Clustering in a GaInAs lattice gas: predict the response, then compute it

The model

Ga and In share the fcc cation sublattice of GaInAs, and As stays in place. Let x be the In fraction and z the number of nearest cation neighbours, so z = 12. The configurational energy consists of nearest-neighbour pair energies. Their unlike-pair cost is w = ε(GaIn) − [ε(GaGa) + ε(InIn)]/2, and w > 0 favours clustering. The quasi-chemical (Bethe) approximation at temperature T supplies an analytic benchmark for Monte Carlo runs of this lattice gas, and every temperature below is a value of that approximation or of random mixing.

The model has an assumed w = 10 meV. Random mixing gives the molar mixing energy Ωx(1−x) with Ω = zN_A·w, here 11.6 kJ per mole of cation sites. Its critical temperature is Ω/(2R) = 696 K.

Stop and predict: neighbours may now correlate, so a uniform alloy can hold fewer unlike pairs than a random one. Does the critical temperature rise or fall?

Deriving the benchmark

Let y be the probability that a bond has Ga at its first end and In at its second. The reverse order also has probability y, InIn has x − y, and GaGa has 1 − x − y. Apart from terms linear in x, the quasi-chemical free energy per site is

f = zwy + kT(z/2)[2y ln y + (x−y) ln(x−y) + (1−x−y) ln(1−x−y)] − kT(z−1)[x ln x + (1−x) ln(1−x)].

Setting ∂f/∂y = 0 gives

(x−y)(1−x−y) = η²y², with η = exp(w/kT).

The positive root of this quadratic is

y = 2x(1−x)/(1+β), with β = √[1 + 4x(1−x)(η²−1)].

Differentiating the quadratic gives dy/dx = (1−2x)/β. With this slope, the second derivative of the minimised free energy becomes

f″ = kT/[x(1−x)] · [1 − (z/2)(1 − 1/β)].

For z > 2 the uniform alloy is locally stable while β < z/(z−2). Heating lowers β. At fixed T, β is largest at x = 1/2, so that composition loses stability first on cooling. Above that temperature f is convex at every x and there is no miscibility gap.

At x = 1/2, β = η. The critical condition is therefore exp(w/kTc) = z/(z−2), or

Tc = w/[k ln(z/(z−2))] = Ω/[R z ln(z/(z−2))].

For z = 12 this gives 636 K, which is 8.6 percent below random mixing. The critical temperature falls.

A rule for quick predictions

Write ln(z/(z−2)) = 2 artanh[1/(z−1)]. Since artanh u = u + u³/3 + … exceeds u for 0 < u < 1,

kTc < (z−1)w/2 < zw/2.

The last member is the random-mixing value, so the sign of the correction holds for every z > 2. Keeping the first term of the series gives the estimate kTc ≈ (z−1)w/2. In this estimate, correlation costs the alloy one neighbour out of z.

Change 1: a larger pair cost

Raise w by 10 percent and keep z = 12 and x = 1/2.

Stop and predict: what happens to Tc, and to its percentage distance from random mixing?

Reasoning: w is the single energy in the model, so Tc must be proportional to it. Random mixing has the same proportionality. Tc should rise by 10 percent, and the percentage distance should stay put.

Calculation: Tc moves from 636 K to 700 K, a rise of 10 percent. The distance from random mixing remains 8.6 percent.

Change 2: fewer neighbours at fixed pair cost

Restrict the lattice gas to a single (111) cation layer. Each site keeps its 6 neighbours in the layer and loses 3 above and 3 below. Hold w fixed.

Stop and predict: random mixing halves the critical temperature. Does the quasi-chemical value fall by half, by less or by more?

Reasoning: the quick rule replaces z by z − 1, so the ratio of new to old is 5/11. This is smaller than 1/2. The predicted fall is 54.5 percent, more than half.

Calculation: Tc = w/[k ln(6/4)] = 286 K, a fall of 55.0 percent. The lost neighbours weaken the total drive to cluster, and the correlation correction takes a larger share of what remains.

Change 3: fewer neighbours at fixed Ω

Keep the same layer with z = 6, but hold Ω at its original value. Since Ω = zN_A·w, the pair cost must double to 20 meV.

Stop and predict: random mixing depends on Ω alone and reports no change. What does the quasi-chemical result report?

Reasoning: doubling w doubles the ratio found by the quick rule in Change 2, from 5/11 to 10/11. Tc should fall by 1/11, or 9.09 percent.

Calculation: Tc = Ω/[6R ln(6/4)] = 572 K, a fall of 10.1 percent from the fcc value. Two models with equal Ω thus have different critical temperatures when their coordination differs. A benchmark specified by Ω must also state z.

Change 4: composition away from one half

Return to z = 12 and the original w, and set x = 0.25. The quantity to follow is now the temperature Ts at which the uniform alloy of this composition loses local stability. At x = 1/2 it coincides with Tc.

Stop and predict: random mixing has kTs = 2zwx(1−x), so its limit falls by a quarter. Does correlation make the fall larger or smaller?

Reasoning: put g = 4x(1−x), which drops from 1 to 3/4. The condition β = z/(z−2) becomes

η² = 1 + u/g, with u = 4(z−1)/(z−2)²,

and hence kTs = 2w/ln(1 + u/g). The term u/g grows by the factor 4/3. Its logarithm ln(1 + u/g) grows by a smaller factor, because ln(1+v) is concave and vanishes at v = 0. Ts must fall, but by less than a quarter.

For the size, take the logarithmic slope at g = 1:

s = d ln Ts/d ln g = u/[(1+u) ln(1+u)] = 0.838.

Treating s as constant gives Ts/Tc ≈ (3/4)^s, a predicted fall of 21.4 percent.

Calculation: the full expression gives Ts = 503 K, a fall of 21.0 percent. Random mixing puts the limit at 522 K. The correlation correction at this composition is 3.7 percent, smaller than the 8.6 percent at x = 1/2.

The two curves cross once on each side of x = 1/2: between the crossings correlation lowers the stability limit, and outside them it raises it. Plotted is Ts against the In fraction x in random mixing and in the quasi-chemical approximation, with z = 12 and w = 10 meV held fixed.

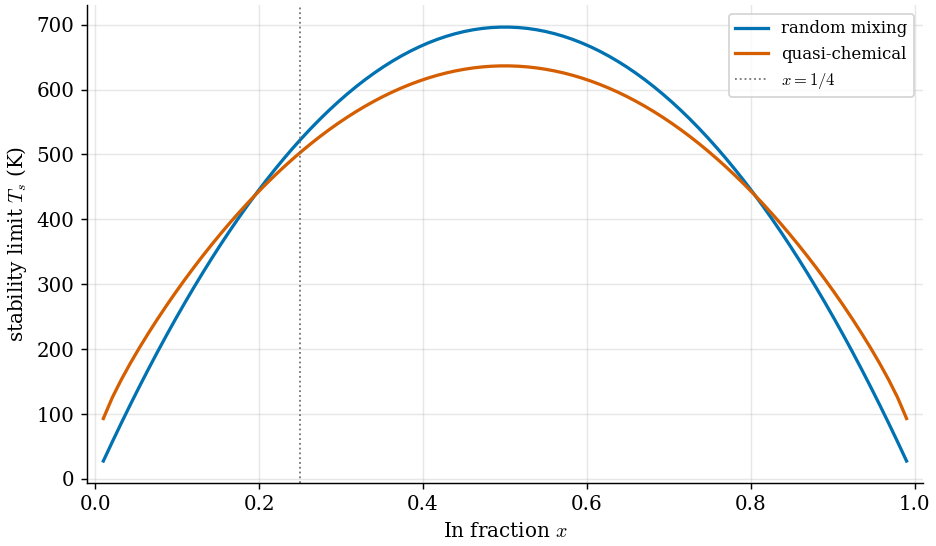

What to carry forward

Ask first which quantity is held fixed. A change in w rescales every temperature and leaves the relative correction alone. A change in z at fixed w acts approximately through z − 1. At fixed Ω it acts through the correlation correction alone. A move from x = 1/2 to x = 0.25 lowers the stability limit by a smaller percentage than random mixing predicts.